# Why a faster sound makes a gentler bubble

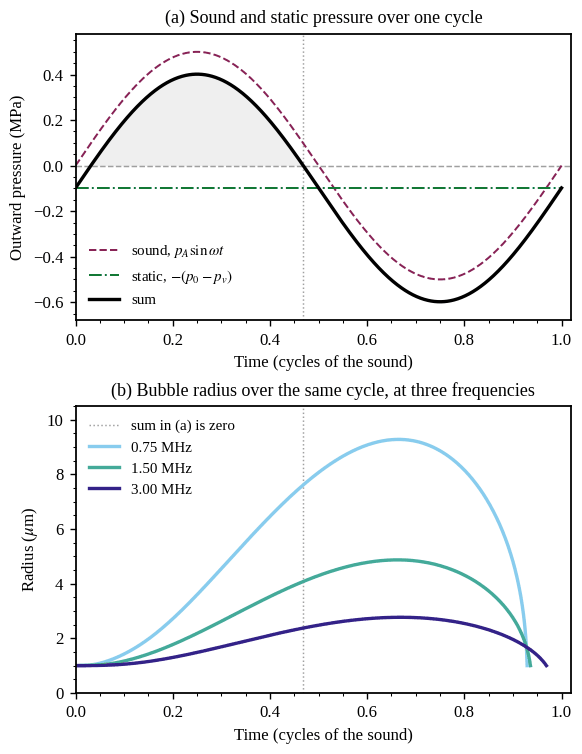

The curves in (b) are calculated for a single spherical gas bubble in water, starting from rest. The liquid is treated as incompressible, and the pressure amplitude is the same at all three frequencies.

## Growth

**1. Why does the grey region in (a) fill less than half a cycle?**

The static pressure, less the vapour pressure, pushes inward throughout. The sound's outward pull must first exceed this push, and it falls below it again before its own half-cycle ends. Both ends of the grey region are therefore trimmed.

**2. Follow the dotted line down into (b). What is each bubble doing when the sum reaches zero, and why?**

Each curve is still climbing. The surrounding water is moving outward and carries kinetic energy. The inward pressure that follows must remove this energy before the radius can turn around.

**3. The three peaks lie at nearly the same phase. What, then, makes their heights so different?**

The phase is about two-thirds of a cycle, which means 0.89 µs at 0.75 MHz but only 0.22 µs at 3.00 MHz. Divide each bubble's gain in radius by its growth time: the mean speeds are roughly 9 and 8 m/s. The speeds hardly differ, so the height is set mainly by the time available.

## Collapse

**4. Can four times as many collapses per second make up for their smaller size?**

Compare the energies when the bubbles have shrunk back to their starting radius $R_0$. Both collapse under much the same part of the compression, so the work done scales roughly with the volume swept, $R_{\max}^3-R_0^3$. Read $R_{\max}$ from the highest and lowest peaks: the ratio is nearly 40. Even with one identical collapse per cycle, the slower drive delivers about ten times the power.

The full calculation gives an energy ratio of 43. Allowing for sound radiated by the collapsing bubble lowers it to 32, still far above the four needed to break even.